# A Dirac string in a Chern band

Around a Dirac monopole, the flux through a polar cap and the line integral of the vector potential along its rim agree until the cap contains the string. They then differ by one flux quantum. The same bookkeeping holds for the lower band of a two-band lattice model, $h=\mathbf d\cdot\boldsymbol\tau$, with $\boldsymbol\tau$ the Pauli matrices and $\mathbf d=(\sin k_x,\sin k_y,m+\cos k_x+\cos k_y)$. The gauge is fixed by projecting the constant orbital $(1,0)$ onto the band and normalizing.

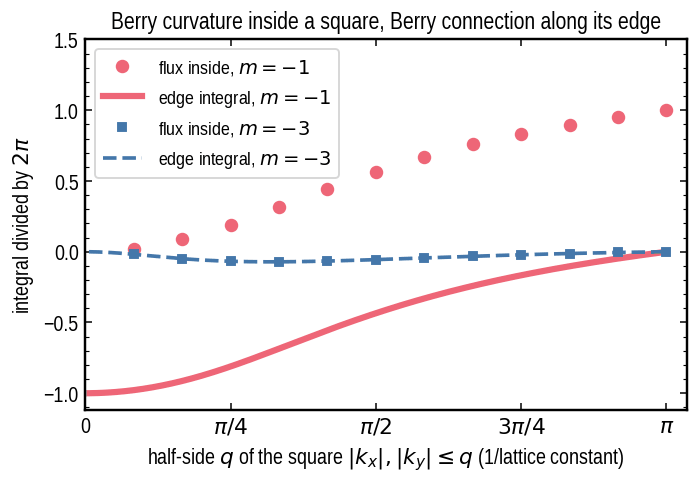

**What carries over.** At any salmon point, measure the vertical distance down to the salmon curve, then repeat at another $q$. The separation stays the same: it is the string's quantum. The string sits at $\mathbf k=0$, where $\mathbf d$ points along $+z$ and the projected orbital vanishes, so every square contains it. Since the separation is an integer, area and edge give the same Berry phase modulo $2\pi$. For $m=-3$, $d_z<0$ throughout the zone; there is no string, and the blue squares lie on their curve.

**What changes.** A monopole spreads its flux evenly, so half of it takes half the sphere. Here the half-quantum square is the one where the salmon curve passes $-0.5$, at $q\approx0.45\pi$. Its share of the zone is $(q/\pi)^2\approx0.2$: half the flux sits in a fifth of the area.

The curvature may also change sign, which a monopole's radial field cannot do. The blue flux first falls and then climbs back, so the outer zone repays what the centre took.

The closing step differs too. On the sphere, the rim integral ends at zero because the rim shrinks to a point at the pole opposite the string. At $q=\pi$ the square's edge is at its longest, yet both curves end at zero: opposite sides are the same line in the periodic zone, traversed in opposite directions. With the edge silent, the curvature's total flux, the Chern number, must equal the separation: one quantum for $m=-1$, none for $m=-3$.